Composition and strain from two Raman lines

1. Model and conventions

A SiGe layer has two unknowns that move its Raman lines: composition and strain. Two lines that respond differently to them give two equations, and these separate the unknowns. This page derives the separation, its error, and the amount by which the unknown strain enlarges the composition error.

The alloy is written SiₓGe₁₋ₓ, so x is the atomic fraction of Si. The strain e is the in-plane strain of a (001) layer, equal along both in-plane axes and measured from the relaxed lattice of an alloy with the same x. Tension is positive. The surface is free of normal stress and the layer is linearly elastic, so the out-of-plane strain is proportional to e and needs no third unknown.

Line 1 is the Ge-Ge mode and line 2 is the Si-Ge mode. The shift Dᵢ is the measured wavenumber minus a fixed reference wavenumber. Near the Ge end we take a linear model with constant coefficients:

D₁ = a₁x + b₁e + n₁
D₂ = a₂x + b₂e + n₂

Here n₁ and n₂ are the reading errors. Both x and e are pure numbers, so aᵢ and bᵢ have the unit cm⁻¹. The coefficients and the references are treated as known; section 9 examines a wrong coefficient.

Three abbreviations are used throughout:

Δ = a₁b₂ − a₂b₁
A = √(a₁² + a₂²)
B = √(b₁² + b₂²)

We require Δ ≠ 0. Then neither A nor B can vanish, because either one being zero would make Δ zero.

2. Result

The estimates of composition and strain are

x̂ = (b₂D₁ − b₁D₂)/Δ
ê = (a₁D₂ − a₂D₁)/Δ

If the two reading errors are independent, have zero mean and share the standard deviation s, the standard errors are

sₓ = sB/|Δ|
sₑ = sA/|Δ|

The composition error contains the strain coefficients, and the strain error contains the composition coefficients. The two derivations below show where this exchange comes from.

3. First derivation: eliminate the strain, then propagate the errors

Multiply the first line equation by b₂ and the second by b₁:

b₂D₁ = a₁b₂x + b₁b₂e + b₂n₁
b₁D₂ = a₂b₁x + b₁b₂e + b₁n₂

The strain terms are equal. Subtraction removes them:

b₂D₁ − b₁D₂ = Δx + b₂n₁ − b₁n₂

Division by Δ gives

x̂ = x + (b₂n₁ − b₁n₂)/Δ

Without reading errors, x̂ equals x. With zero-mean errors, the mean of x̂ is x, so the estimate is unbiased.

For the variance, square the error term and take its mean:

sₓ² = (b₂²⟨n₁²⟩ + b₁²⟨n₂²⟩ − 2b₁b₂⟨n₁n₂⟩)/Δ²

Independence and zero means give ⟨n₁n₂⟩ = 0. Equal errors give ⟨n₁²⟩ = ⟨n₂²⟩ = s². Hence

sₓ² = s²(b₁² + b₂²)/Δ²

The positive root is sₓ = sB/|Δ|.

The strain follows in the same way. Multiply the second line equation by a₁, the first by a₂, and subtract:

a₁D₂ − a₂D₁ = Δe + a₁n₂ − a₂n₁

Division by Δ gives ê, and the same averaging gives sₑ = sA/|Δ|.

The two estimates share the readings, so their errors can be correlated. The product of the two error terms has the mean

cov(x̂, ê) = ⟨(b₂n₁ − b₁n₂)(a₁n₂ − a₂n₁)⟩/Δ²
= −s²(a₁b₁ + a₂b₂)/Δ²

Section 8 uses this covariance.

4. Second derivation: integrate the strain out of a probability

This route does not solve the pair of equations. It asks which compositions are compatible with the readings when every strain is admitted.

Let the reading errors be independent Gaussians with standard deviation s. For given x and e, the probability density of the readings is proportional to exp(−Q/(2s²)), with

Q = (D₁ − a₁x − b₁e)² + (D₂ − a₂x − b₂e)²

Give all real values of x and e the same prior weight. By Bayes' theorem, the joint density of x and e for the observed readings is then proportional to the same exponential. The density of x alone is its integral over e.

Fix x and write uᵢ = Dᵢ − aᵢx. Expanding Q in powers of e gives

Q = u₁² + u₂² − 2e(b₁u₁ + b₂u₂) + B²e²

Complete the square with e* = (b₁u₁ + b₂u₂)/B²:

Q = B²(e − e*)² + [B²(u₁² + u₂²) − (b₁u₁ + b₂u₂)²]/B²

In the bracket, the terms b₁²u₁² and b₂²u₂² cancel. What remains is a perfect square:

b₂²u₁² + b₁²u₂² − 2b₁b₂u₁u₂ = (b₂u₁ − b₁u₂)²

Therefore

Q = B²(e − e*)² + (b₂u₁ − b₁u₂)²/B²

The Gaussian integral of the first term over e is s√(2π)/B. It does not contain x, because a change of x merely moves the centre e*. The density of x is thus proportional to

exp[−(b₂u₁ − b₁u₂)²/(2s²B²)]

Now restore the composition:

b₂u₁ − b₁u₂ = b₂D₁ − b₁D₂ − Δx

The density becomes proportional to

exp{−Δ²[x − (b₂D₁ − b₁D₂)/Δ]²/(2s²B²)}

This is a Gaussian in x. Its centre is (b₂D₁ − b₁D₂)/Δ and its standard deviation is sB/|Δ|. These are x̂ and sₓ.

To obtain the strain, integrate over x instead. The roles of aᵢ and bᵢ are exchanged, and the remaining square is (a₂D₁ − a₁D₂ + Δe)²/A². Its zero lies at ê, and its width is sA/|Δ|.

5. What each route assumes

Both routes assume the linear model, known coefficients, known references, Δ ≠ 0, and independent zero-mean reading errors with equal standard deviation s.

The first route needs no particular shape of the error distribution. It uses the means, the variances and the vanishing covariance. Its sₓ is the spread of x̂ over repeated measurements of one layer with fixed x and e.

The second route assumes Gaussian errors and a uniform prior weight over all real x and e. Its sₓ is the width of the distribution of x for one fixed pair of readings. The uniform weight includes values outside 0 ≤ x ≤ 1. If that range is imposed, the Gaussian is cut at its ends and must be normalised again, which changes its mean and width.

The two numbers called sₓ therefore answer different questions. They coincide under the premises of the second route.

6. Error amplification as an angle

Treat a = (a₁, a₂) and b = (b₁, b₂) as vectors in the plane of the two shifts. Composition moves the pair of lines along a, and strain moves it along b. Let θ be the angle between these vectors. Then

a₁b₁ + a₂b₂ = AB cos θ
|Δ| = AB |sin θ|

The second relation follows from the first through A²B² = Δ² + (a₁b₁ + a₂b₂)².

Insert it into the error formula:

sₓ = s/(A |sin θ|)

To see what the unknown strain costs, suppose that e were known. We could then subtract bᵢe from each shift and estimate x by a weighted sum of the two remainders, with weights w₁ and w₂. An unbiased sum needs w₁a₁ + w₂a₂ = 1. Its variance is s²(w₁² + w₂²). The Cauchy–Schwarz inequality gives

1 = (w₁a₁ + w₂a₂)² ≤ (w₁² + w₂²)A²

The smallest standard error is therefore s/A, reached with wᵢ = aᵢ/A². The amplification factor for an unknown strain is

K = sₓ/(s/A) = AB/|Δ| = 1/|sin θ|

The strain error has the same factor relative to a measurement with known composition, because exchanging a and b leaves K unchanged.

If a and b are perpendicular, K = 1. If they become parallel, Δ tends to zero and K grows without bound: strain then imitates composition in both lines at once.

7. Worked example in Ge-rich SiGe

The Ge-Ge reference is the optical-phonon wavenumber of Ge, 300.9 cm⁻¹ at 300 K (compiled value, Ioffe Institute). The Si-Ge reference is the limit of the model line as x tends to zero, with an assumed value of 387 cm⁻¹. The other parameters are assumed as well:

a₁ = −20 cm⁻¹, b₁ = −400 cm⁻¹
a₂ = 60 cm⁻¹, b₂ = −550 cm⁻¹

All results below belong to this model.

Take made-up readings of 296.9 cm⁻¹ for Ge-Ge and 390.3 cm⁻¹ for Si-Ge, each with a standard error of 0.2 cm⁻¹. The shifts are

D₁ = −4 cm⁻¹
D₂ = 3.30 cm⁻¹

First ignore the strain. The Ge-Ge line alone would give x = D₁/a₁ = 0.200, while the Si-Ge line alone would give x = D₂/a₂ = 0.0550. The model explains the disagreement. Without reading errors, Dᵢ/aᵢ = x + (bᵢ/aᵢ)e, and the factors bᵢ/aᵢ are 20 for line 1 and −9.17 for line 2. A tensile strain raises the first apparent composition and lowers the second.

Now use both lines. The determinant is Δ = 35000 cm⁻², and

x̂ = 0.101, sₓ = 0.00389
ê = 0.497 %, sₑ = 0.0361 %

As a check, rebuild the shifts. In line 1, composition contributes −2.01 cm⁻¹ and strain contributes −1.99 cm⁻¹. In line 2, the contributions are 6.03 cm⁻¹ and −2.73 cm⁻¹. Each pair adds up to its measured shift.

The amplification factor is K = 1.23. The reading errors do not contribute equally to sₓ²: line 1 enters with the weight b₂²/B² = 0.654, and line 2 supplies the rest. The larger |b₂| multiplies the error of the Ge-Ge reading, so improving that reading helps the composition more than the same improvement of the Si-Ge reading.

Both the sign and the size of a₂ matter. Keep a₁, b₁, b₂ and s, and compare three assumed values of a₂:

a₂ = 60 cm⁻¹: sₓ = 0.00389, K = 1.23
a₂ = 20 cm⁻¹: sₓ = 0.00716, K = 1.01
a₂ = −20 cm⁻¹: sₓ = 0.0453, K = 6.41

From the first case to the second, K falls but sₓ rises. The vectors are closer to perpendicular, yet the total response A to composition is weaker. A small K is therefore no guarantee of a small sₓ; both A and θ count.

From the second case to the third, A is unchanged and the sign of a₂ is reversed. The error grows by a factor of 6.33. The two terms of Δ, which added before, now partly cancel. They cancel completely at a₂ = a₁b₂/b₁ = −27.5 cm⁻¹, where two lines can no longer separate composition from strain.

The comparison of a₂ values is extended here to a continuous range: sₓ and the known-strain error s/A are plotted on a logarithmic scale, with a₁ = −20 cm⁻¹, b₁ = −400 cm⁻¹, b₂ = −550 cm⁻¹ and s = 0.2 cm⁻¹ held fixed. The vertical gap between the curves shows the factor K; it closes at a₂ = 14.5 cm⁻¹, where a and b are perpendicular, and widens steeply towards the left edge. To the right of the contact K grows again, yet sₓ keeps falling.

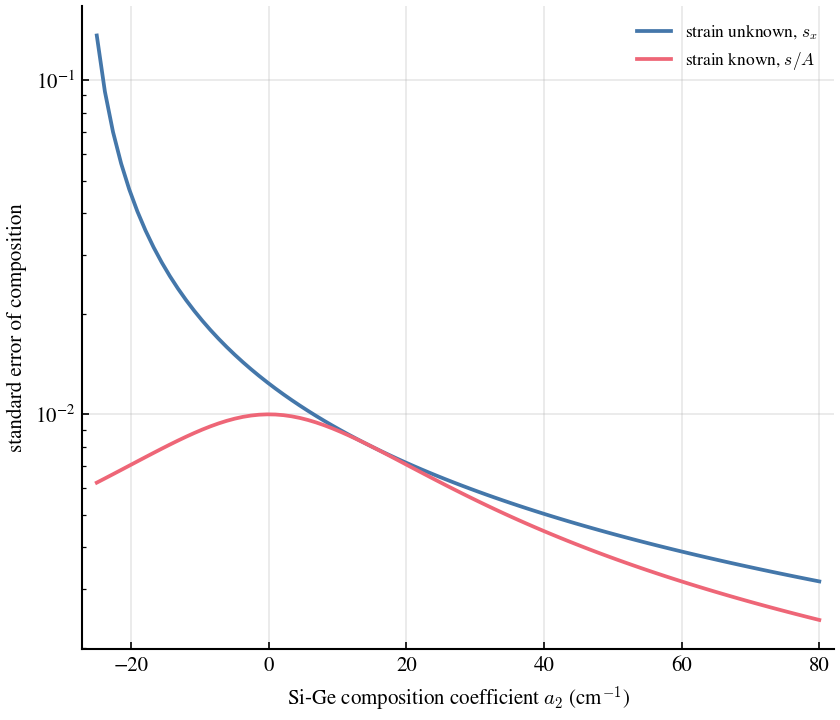

8. Using both results together: is the layer matched to Ge?

Suppose the layer lies on relaxed Ge and we want to know whether its in-plane lattice matches the substrate. Assume that the relaxed alloy lattice parameter is (1 − ηx) times that of Ge, with an assumed η = 0.04. Strain multiplies this by 1 + e. The relative in-plane difference from Ge is

(1 − ηx)(1 + e) − 1 = e − ηx − ηxe

To first order in x and e, the difference is m = e − ηx. The omitted product ηxe is 0.00200 % here. A matched layer has m = 0 to this order.

The readings give m = 0.0949 %. Its error needs the covariance of section 3:

s_m² = sₑ² + η²sₓ² − 2η cov(x̂, ê)

Dividing the covariance by sₓsₑ gives the correlation coefficient

r = −(a₁b₁ + a₂b₂)/(AB) = −cos θ

In the example r = 0.581. The errors of x̂ and ê tend to have the same sign, and they partly cancel in m. The result is s_m = 0.0299 %. Leaving out the covariance would give 0.0393 %, which is too large.

The ratio m/s_m is 3.17. Under the model and its reading errors, the layer's in-plane lattice is wider than that of Ge by this many standard errors.

9. Errors that the basic formula leaves out

Unequal reading errors. If the lines have standard errors s₁ and s₂ and remain independent, the averaging in section 3 gives

sₓ² = (b₂²s₁² + b₁²s₂²)/Δ²
sₑ² = (a₁²s₂² + a₂²s₁²)/Δ²

Put the error of each line in its own place; the coefficient beside it belongs to the other line.

A common offset. Let the spectrometer scale add the same amount c to both readings while the references stay fixed. The formulas for x̂ and ê then change by

δx = c(b₂ − b₁)/Δ
δe = c(a₁ − a₂)/Δ

For c = 0.2 cm⁻¹, the example gives δx = −8.57 × 10⁻⁴ and δe = −0.0457 %. The magnitude of δx is smaller than sₓ, whereas that of δe is larger than sₑ. The reason lies in the signs. The strain coefficients have equal signs and partly cancel in b₂ − b₁. The composition coefficients have opposite signs, so their magnitudes add in a₁ − a₂.

If c itself varies from measurement to measurement with zero mean and standard deviation s_c, independently of n₁ and n₂, its variance is added:

sₓ² = [s²B² + s_c²(b₂ − b₁)²]/Δ²

A wrong coefficient. Suppose b₁ is replaced by b₁′ in the evaluation, while the other coefficients stay the same. Let x′ and e′ be the new solution for the same shifts. Subtract the old equations from the new ones:

a₁(x′ − x̂) + b₁′(e′ − ê) = −(b₁′ − b₁)ê
a₂(x′ − x̂) + b₂(e′ − ê) = 0

Elimination of e′ − ê gives

x′ − x̂ = −b₂(b₁′ − b₁)ê/Δ′, with Δ′ = a₁b₂ − a₂b₁′

The change is proportional to the strain found with the old coefficient. If ê = 0, the replacement leaves the estimated composition unchanged. With an assumed b₁′ = −440 cm⁻¹, the example gives x′ − x̂ = −0.00292.

Repeated spectra. Averaging n independent pairs of readings divides s, and hence sₓ, by √n. To reach a target standard error t, we need n ≥ (sₓ/t)². For t = 0.002, the ratio squared is 3.78, so 4 spectra suffice. The coefficient replacement acts on every spectrum in the same way and is not reduced by averaging. In this example its effect on composition is larger than the target t.

10. Order of work

1. Fix the definitions of x and e and the signs of the four coefficients.
2. Compute Δ, A and B. Check K before measuring, since it depends on the coefficients alone.
3. Subtract the references and compute x̂ and ê from the same pair of shifts.
4. Rebuild both shifts from x̂ and ê. A mismatch reveals an error in solving the equations. Agreement cannot test the coefficients or the linear model, because two unknowns fit two shifts whenever Δ ≠ 0.
5. Report sₓ, sₑ and r together. Any quantity that combines composition and strain needs all three.
6. State a common offset and coefficient errors separately, using the formulas of section 9.